TELECENTRICITY ERROR FROM A DISPLACED APERTURE STOP

1. Result

A doubly telecentric relay in air has a front group of focal length f₁ and a rear group of focal length f₂. Its object lies in the front focal plane of the front group. The stop is displaced by d from the front focal plane of the rear group. Then, in paraxial optics:

• the chief ray at image height h has the slope θ′ = h d/f₂²;
• a defocus z of the wafer shifts the image point by δ = h d z/f₂²;
• the magnification changes by the fraction d z/f₂².

The derivation traces the chief ray from the object through the centre of the stop to the wafer.

2. Premises and conventions

(a) Light travels towards +z along the optical axis. A ray in a meridional plane is described by its height y above the axis and its slope θ = dy/dz. "Tilt" means this slope.

(b) Paraxial optics: heights and slopes transform linearly. Both groups are free of aberrations and are centred on the axis.

(c) Air surrounds both groups, so each group has equal front and rear focal lengths. Both are positive: f₁ > 0, f₂ > 0.

(d) The rear focal plane of the front group coincides with the front focal plane of the rear group. Call this common plane F.

(e) The object (reticle pattern) lies in the front focal plane of the front group. Section 8 relaxes this premise.

(f) The stop lies in the air space between the groups, at a distance d from F. d > 0 means displaced downstream, towards the rear group. The groups stay where they are, and no other aperture limits the beam.

(g) The chief ray of an object point is the ray through the centre of the stop.

(h) z is measured from the rear focal plane of the rear group. z > 0 means a wafer displaced downstream.

Matrices act on the column (y; θ). Their rows are separated by a semicolon.

3. One group, from focal plane to focal plane

Travel over a length L in air keeps the slope and adds Lθ to the height:

T(L) = [1, L; 0, 1].

Between its principal planes a group of focal length f keeps the height and lowers the slope by y/f:

K(f) = [1, 0; −1/f, 1].

The front focal plane lies f before the front principal plane, and the rear focal plane lies f after the rear one. The matrix from focal plane to focal plane is therefore P(f) = T(f) K(f) T(f). Multiply from the right:

K(f) T(f) = [1, f; −1/f, −1 + 1] = [1, f; −1/f, 0],

P(f) = T(f) [1, f; −1/f, 0] = [1 − 1, f; −1/f, 0] = [0, f; −1/f, 0].

In words: a ray that enters with (y, θ) at the front focal plane leaves with height fθ and slope −y/f at the rear focal plane. Slope turns into height, and height turns into slope.

4. Magnification of the relay

By premise (d) the rear group takes over the ray at F, where the front group delivers it. The matrix from object plane to image plane is

P(f₂) P(f₁) = [−f₂/f₁, 0; 0, −f₁/f₂].

The upper right element is zero, so the image height does not depend on the slope at the object. The rear focal plane of the rear group is thus the image plane, with magnification

m = −f₂/f₁.

The minus sign means an inverted image. The reduction ratio is M = f₁/f₂ = 1/|m|.

The stop position does not enter this matrix, so moving the stop leaves the focused image where it is.

5. The chief ray with a displaced stop

Let the object point have height y₀, and let its chief ray start with slope θ₀. At F the front group delivers

y_F = f₁θ₀,  u = −y₀/f₁.

The slope u is the same for every ray of this object point, since θ₀ does not appear in it.

The stop lies d beyond F. The chief ray has height zero there:

y_F + d u = 0, hence y_F = −d u.

The rear group turns (y_F, u) into

h = f₂u,  θ′ = −y_F/f₂ = d u/f₂.

Eliminate u with u = h/f₂:

θ′ = h d/f₂².  (A)

For d = 0 the slope vanishes at every h: the image side is telecentric. For d > 0 the chief ray runs away from the axis, and for d < 0 it runs towards the axis.

6. Check by the exit pupil

The exit pupil is the image of the stop formed by the rear group. A ray that leaves the stop at height s with slope u has the height s − d u when extended back to F. After the rear group, at a distance z from the image plane, its height is

Y = f₂u − z(s − d u)/f₂ = −(z/f₂) s + (f₂ + z d/f₂) u.

At the pupil image Y must not depend on u. The bracket must vanish, which for d ≠ 0 gives

z_p = −f₂²/d.

The chief ray passes through the axis at z_p and has height h at z = 0. Its slope is h/(0 − z_p) = h d/f₂², in agreement with (A). As d → 0 the exit pupil moves to infinity.

7. Defocus

Height of the chief ray

Behind the rear group the ray is straight. At a wafer displaced by z its height is

Y(z) = h + zθ′ = h (1 + d z/f₂²).  (B)

The shift is δ = Y(z) − h = h d z/f₂². It is proportional to h, so the pattern is scaled about the axis.

Define the magnification at the displaced wafer by the chief ray, m(z) = Y(z)/y₀. With h = m y₀,

m(z) = m (1 + d z/f₂²),

[m(z) − m]/m = d z/f₂².  (C)

For |d z| < f₂², the image grows if d and z have the same sign, and shrinks if their signs differ.

Why the chief ray marks the position of the blurred point

A defocused object point forms a blur spot. Take a ray of this point that crosses the stop at height s. Its slope there is u = h/f₂, as for all rays of the point. Insert this in the expression for Y of Section 6:

Y = h (1 + d z/f₂²) − (z/f₂) s.

Let the power of the point be spread uniformly over a circular stop centred on the axis. For every s there is then equal power at −s, and the mean of s is zero. The mean of Y is h (1 + d z/f₂²), which is (B).

In the transverse direction normal to the meridional plane the chief ray has zero height and zero slope. The same averaging gives zero mean displacement there. The centroid of the blur spot therefore lies on the chief ray.

8. The reticle side

The condition y_F = −d u of Section 5 also fixes the slope at the object. With y_F = f₁θ₀ and u = −y₀/f₁,

θ₀ = y₀ d/f₁².  (D)

One displaced stop thus spoils telecentricity on both sides. From |y₀| = M|h| and f₁ = M f₂,

|θ₀| = M|h||d|/(M²f₂²) = |θ′|/M.

In a reduction lens, M > 1, the reticle-side tilt is smaller than the wafer-side tilt by the factor M.

Now displace the reticle by q along the axis (q > 0 downstream) and leave the wafer at z = 0. Extended back to the front focal plane of the front group, the chief ray has there a height y₁ = y₀ − qθ₀. Relation (D) holds for the height in that plane, so θ₀ = y₁d/f₁². Then

y₀ = y₁ (1 + d q/f₁²),

and the height at the wafer is

m y₁ = m y₀/(1 + d q/f₁²), provided 1 + d q/f₁² ≠ 0.  (E)

To first order in q the magnification changes by the fraction −d q/f₁². Compared with an equal displacement of the wafer, the effect has the opposite sign and is smaller by the factor M².

Consistency check. Let the wafer follow the reticle to its new image plane. The matrix of Section 4 gives, for a ray (y₀, θ₀) from the displaced reticle, the height

m(y₀ − qθ₀) + zθ₀/m

at the wafer. This is independent of θ₀ if z = m²q. The focused image then has height m y₀. The chief-ray formulas must agree. By (B) the height in (E) is multiplied by

1 + d m²q/f₂² = 1 + d q/f₁²,

which cancels the denominator and leaves m y₀. A displaced stop thus changes the magnification through defocus, and leaves the magnification between conjugate planes unchanged.

9. Numerical illustration: 5:1 i-line stepper lens

Given: reduction ratio M = 5 and maximum image height h = 15 mm.

Assumed for a model lens: rear focal length f₂ = 100 mm at the i-line wavelength, stop displacement d = 1 mm downstream, and wafer defocus z = 500 nm downstream. The results below are those of this model.

Front focal length:
f₁ = M f₂ = 500 mm.

Chief-ray slope at the edge of the image field, from (A):
θ′ = h d/f₂² = 0.00150.

Distance of the exit pupil upstream of the image plane:
f₂²/d = 10 m.

Fractional change of magnification, from (C):
d z/f₂² = 5.00 × 10⁻⁸.

Outward shift of the image point at the edge of the field:
δ = h d z/f₂² = 0.750 nm.

Reversing either the stop displacement or the defocus turns this into an inward shift of the same magnitude.

Whereas the image point stays in place at every defocus for d = 0, a stop displaced by 1 mm in either direction makes it shift in proportion to z. The plot shows δ against z at the image height h = 15 mm, with f₂ = 100 mm held fixed. The lines for the two directions of displacement have opposite slopes and cross at z = 0, where the shift vanishes for every stop position.

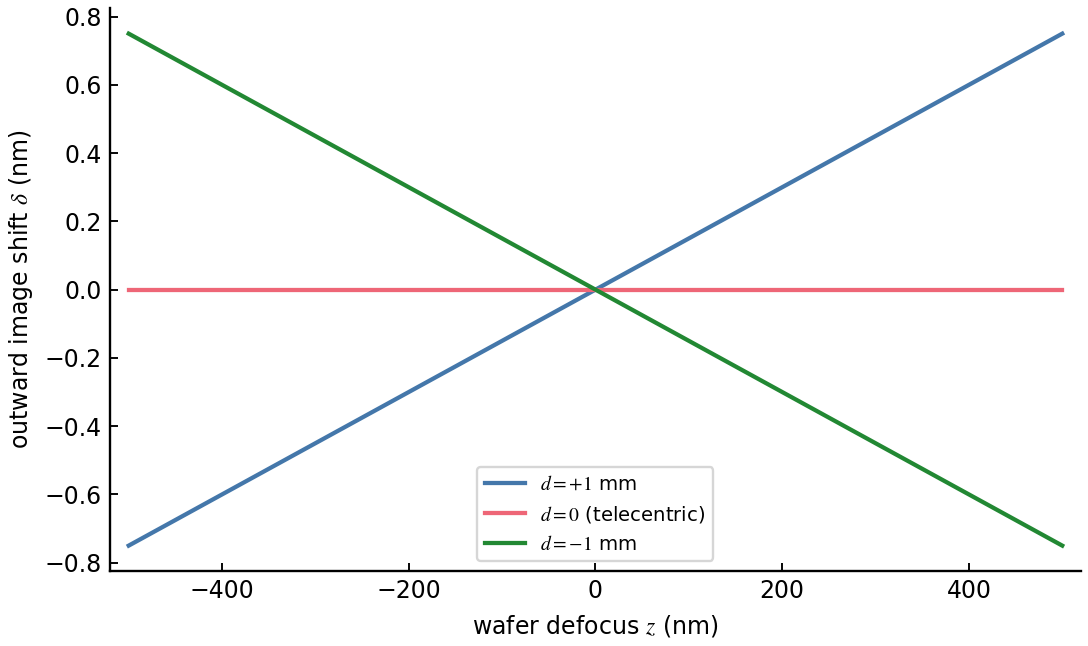

